# Copper's third-order constants in logarithmic strain

Dear colleague,

Third-order elastic constants depend on the strain measure in which the energy is expanded. Converting yours from Green strain to logarithmic strain requires the second-order constants and one pure number, $q=1-m$.

## Conventions and conversion

Let $U$ be the right stretch tensor and

$$e=\frac{U^{2m}-I}{2m},\qquad e\to\ln U\ \text{ as } m\to0 .$$

Green strain $E$ is the case $m=1$. The energy $W$ is counted per reference volume, and the reference state is stress-free. Voigt shears are $e_4=2e_{23}$, $e_5=2e_{13}$, $e_6=2e_{12}$. The constants are plain derivatives at zero strain, $C_{IJK}=\partial^3W/\partial e_I\partial e_J\partial e_K$. The crystal has the full cubic symmetry $m\bar3m$, and all constants refer to one temperature and one thermodynamic condition.

Since $U^2=(I+2me)^{1/m}$, the binomial series gives

$$E=e+q\,e^2+\tfrac23q(2q-1)\,e^3+\dots$$

Inserting this in the quadratic energy $\tfrac12E\!:\!C\!:\!E$ leaves the second-order constants unchanged and adds the cubic term

$$q\,e\!:\!C\!:\!e^2=q\Big[C_{11}\sum_i e_{ii}(e^2)_{ii}+C_{12}\sum_{i\ne j}e_{ii}(e^2)_{jj}+4C_{44}\sum_{i<j}e_{ij}(e^2)_{ij}\Big].$$

The shifts follow by matching monomials. For example, $e_1e_5^2$ has the coefficient $q(C_{11}+C_{12}+4C_{44})/4$, which must equal half the shift of $C_{155}$.

For copper I use the room-temperature values listed by D. N. Blaschke: $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The last column is for $m=0$, so $q=1$.

| Constant | Add to the Green value | Copper, $m=0$ (GPa) |
|---|---|---|
| $C_{111}$ | $6qC_{11}$ | 1010 |
| $C_{112}$ | $2qC_{12}$ | 242.4 |
| $C_{123}$ | 0 | 0 |
| $C_{144}$ | $qC_{12}$ | 121.2 |
| $C_{155}$ | $q(C_{11}+C_{12}+4C_{44})/2$ | 296.1 |
| $C_{456}$ | $3qC_{44}/2$ | 113.5 |

## Dimensional analysis

$W$ and all the constants have the dimension of pressure, while $e$ and $m$ are pure numbers. Hence $W/C_{11}$ depends on $e$, $m$ and ratios of constants. If every second-order constant is multiplied by $s$, every shift is multiplied by $s$.

Take a stretch $\lambda$ along a cube axis at fixed lateral dimensions, and write $h=\ln\lambda$ and $A=C_{111}^{\rm Green}/C_{11}$. With $e$ now the axial component,

$$\frac{W}{C_{11}}=\frac{e^2}{2}+\frac{A+6q}{6}\,e^3+\dots$$

Three pure numbers therefore govern this test: $e$, $q$ and $A$.

## Small and larger strain

If you insert logarithmic strain but keep the Green constants, you omit $qC_{11}e^3$. Relative to the quadratic energy this is $2qe$, whatever the stiffness. For three equal engineering shears $e_4=e_5=e_6=\gamma$ the corresponding ratio is $q\gamma$.

At $h=$ 1 percent and $m=0$, the omitted fraction of the axial energy is 2.00 percent. In stress the effect is larger. The Cauchy stress is $\sigma=dW/d\lambda$, so $\lambda\sigma=dW/dh$, and the omitted part is $3C_{11}h^2=$ 50.5 MPa beside a linear term $C_{11}h=$ 1.68 GPa.

After conversion, the two energies truncated at third order agree through $e^3$. Expanding the Green version one order further gives their difference:

$$\frac{W^{\rm Green}-W^{(m)}}{C_{11}}=B\,e^4+\dots,\qquad B=\frac{11q^2}{6}-\frac{2q}{3}+\frac{qA}{2}.$$

For an energy resolution $\varepsilon$, relative to the quadratic term, the leading terms set two crossovers:

$$h_1=\frac{\varepsilon}{2|q|},\qquad h_2=\sqrt{\frac{\varepsilon}{2|B|}} .$$

When $h_1<h_2$, the choice of measure is unresolved below $h_1$. Between the two, the conversion is needed and suffices to reconcile the truncated energies. Above $h_2$ they differ resolvably, and fourth-order constants must be converted too.

To place $h_2$ I take a model crystal with copper's $C_{11}$ and an assumed Green constant $C_{111}=$ −1300 GPa, so that $A=$ −7.72. For $\varepsilon=$ 0.1 percent and $m=0$, $h_1=$ 0.0500 percent and, in the model, $h_2=$ 1.36 percent. Your 1 percent stretch lies between them.

Without conversion the omitted cubic term exceeds the resolution from $h_1$ on, whereas after conversion the difference between the truncated energies stays below it until close to $h_2$. Both are plotted in magnitude against $h$, relative to the quadratic energy $C_{11}h^2/2$, for $m=0$, the model's $A=$ −7.72 and $\varepsilon=$ 0.1 percent. The converted curve is the full difference between the two truncated energies, while the marked $h_2$ comes from its leading term.

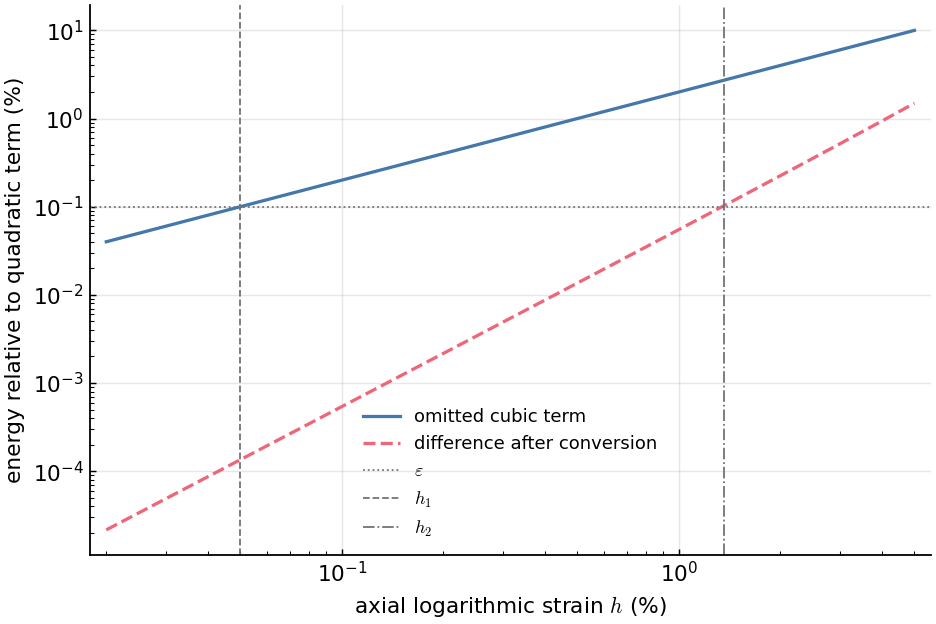

## Small and large $q$

The cubic term equals the quadratic one in magnitude at

$$e_\times=\frac{3}{|A+6q|}.$$

This compares the two retained terms; it does not extend the truncated energy to such strains. The limits are

- $|q|\ll|A|/6$: $e_\times\simeq\dfrac{3}{|A|}\left(1-\dfrac{6q}{A}\right)$, where the Green third-order constant dominates.
- $|q|\gg|A|/6$: $e_\times\simeq\dfrac{1}{2|q|}\left(1-\dfrac{A}{6q}\right)$, where the strain measure dominates.

These are equally the limits of large and small $|A|$ at fixed $q$. The crossover is at $|q|=|A|/6$. At $q=A/6$ the cubic coefficient is twice its Green value. At $q=-A/6$ it vanishes, and the first correction to the quadratic energy is of fourth order or higher.

In the model the coefficient vanishes at $m=$ −0.287. At $m=0$ the constant is $C_{111}=$ −290 GPa, smaller in magnitude than the Green value, and $e_\times$ rises from 0.388 in Green strain to 1.74 in logarithmic strain.

## Small and large $m$ at fixed stretch

The axial strain is $e=(e^{2mh}-1)/(2m)$, with the exponential's base written as usual. Its regimes are set by the product $mh$:

- $|mh|\ll1$: $e\simeq h+mh^2$, close to logarithmic strain.
- $mh\gg1$: $e\simeq \exp(2mh)/(2m)$, with relative correction $-\exp(-2mh)$.
- $mh\ll-1$: $e\simeq-1/(2m)$, with relative correction $-\exp(2mh)$.

The crossover $|2mh|=1$ lies at $|m|=$ 50.0 for your stretch. For $|m|>1$ the series for $E$ has convergence radius $|e|=1/(2|m|)$. At large $|q|$ this radius and $e_\times$ both approach $1/(2|q|)$, so the cubic term rivals the quadratic one just where the conversion series stops converging. At $m=0$, $E=(e^{2h}-1)/2$ and the series converges for every $h$.

## Small residual stress

Suppose the reference state carries an axial stress $\tau$. The energy then has a linear term $\tau E$, which contributes $q\tau e^2$ and shifts $C_{11}$ by $2q\tau$. The relative shift is $2q\tau/C_{11}$. For copper at $m=0$ it reaches 0.1 percent at $\tau=$ 84.2 MPa. The table presupposes $\tau=0$; with that premise met, add its last column to your Green constants.